# Choosing a restart displacement for a two-site SCF calculation

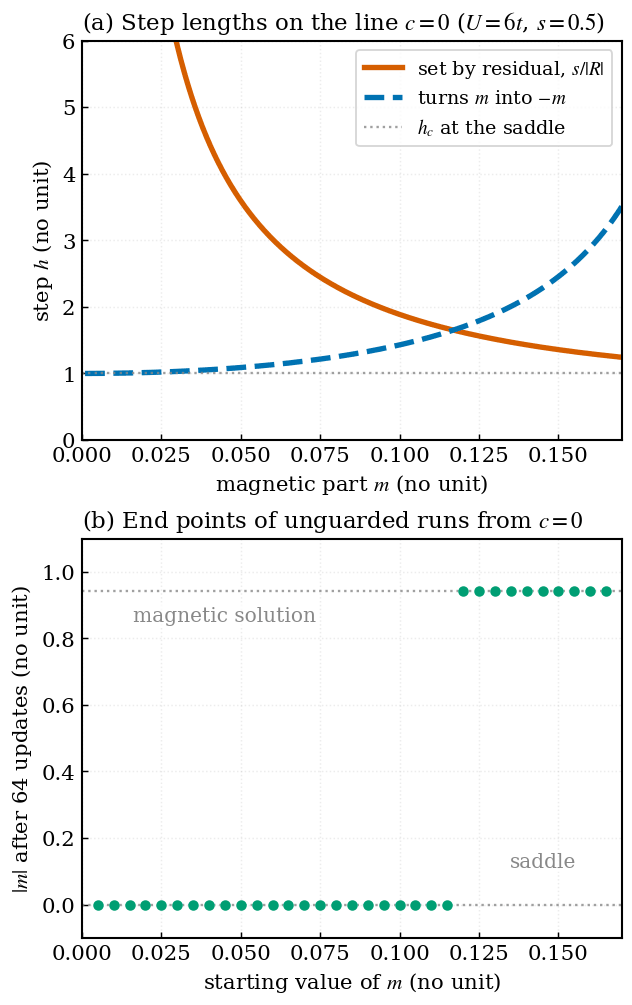

**Need.** A mean-field calculation on the half-filled two-site Hubbard model ($U=6t$, with $t$ the hopping energy) has converged to its nonmagnetic saddle. It is to be restarted with a magnetic displacement $m$, half the difference between the two spins' site imbalances. The charge part $c$, half their sum, is zero. To disturb the converged density as little as possible, choose the smallest $m$, in steps of 0.005, for which

1. the run reaches the broken-symmetry magnetic solution;
2. no update leaves the physical range $|m|\le 1$;
3. both hold for an error of $\pm0.010$ in the displacement, with 0.005 in reserve on each side.

The step rule stays as it is: a linearized implicit update with $h=s/|R|$, where $R$ is the SCF residual and $s=0.5$.

**Threshold from one update.** In panel (a), the blue curve gives the step that sends $m$ exactly to $-m$. Where the orange curve lies above it, the actual step is longer and $|m|$ shrinks. The next update then starts further left, where the gap between the curves is wider, so the run is captured. To the right of the crossing, $|m|$ grows instead. Read the crossing on the horizontal axis and call it $m_c$; it lies at about 0.117.

**Threshold from whole runs.** Panel (b) uses no step-length criterion. It records only where each run stands after 64 updates. The last dot on the lower line and the first on the upper line bracket the threshold to within 0.005, and $m_c$ falls inside that bracket. A balance within a single update thus locates the boundary between final states.

The linear criterion could not have done this. It predicts capture whenever $h$ exceeds $h_c$, the dotted line in (a). The orange curve stays above that line across the whole panel, yet ten of the runs in (b) escape. The rise of the blue curve with $m$ is what lets them go.

**Second requirement.** End points do not show the path, so the first updates must be computed. On the line $c=0$,

$$m_{\rm new}=m+\frac{r}{\sqrt2\,|r|/s-r'},\qquad r=\frac{3m}{\sqrt{1+9m^2}}-m,$$

with $r'=dr/dm$ and $|R|=\sqrt2\,|r|$.

| Start $m$ | $\lvert m\rvert$ after 1 update | after 2 updates |
|---|---|---|
| 0.135 | 0.20 | 8.4 |
| 0.140 | 0.24 | 1.18 |
| 0.145 | 0.28 | 0.81 |
| 0.160 | 0.48 | 0.72 |
| 0.175 | 0.93 | 0.94 |
| 0.180 | 1.23 | – |
| 0.500 | 0.73 | 0.87 |

The starts at 0.135 and 0.140 have dots on the upper line of (b), but their second updates pass through unphysical densities. At 0.180 the first update already does so.

These failures come from the denominator, which is small when $1/h$ is close to $r'$. At $m=0.200$ the two terms are 0.8895 and 0.8915, and with $r=0.3145$ the update is about $-157$. The starts at 0.135 and 0.140 avoid this on their first update, but land close enough to the same region for their second to overshoot. Starts well beyond the region, such as 0.500, are safe again.

**Choice.** Take $m=0.160$.

- **Nothing smaller fits:** between $m_c$ and the failure at 0.135 there is only 0.018, too little for a tolerance band 0.020 wide. The band and its reserve must therefore lie above 0.140, which puts the lowest centre at 0.160.
- **Physical range:** the starts 0.145 and 0.175 both pass, which gives a margin of $\pm0.015$. The required tolerance uses $\pm0.010$ of it and leaves 0.005 on each side.
- **Capture:** the lowest displacement within tolerance, 0.150, lies nearly 30% above the $m_c$ read from (a).

The tighter limit is therefore set by the path, not by capture. If a small disturbance were not required, 0.500 would be the better choice, with much wider margins. The margins hold for $s=0.5$ and $c=0$. Changing $s$ rescales the orange curve in proportion and leaves the blue one in place, so both the crossing and the small-denominator region must then be located again.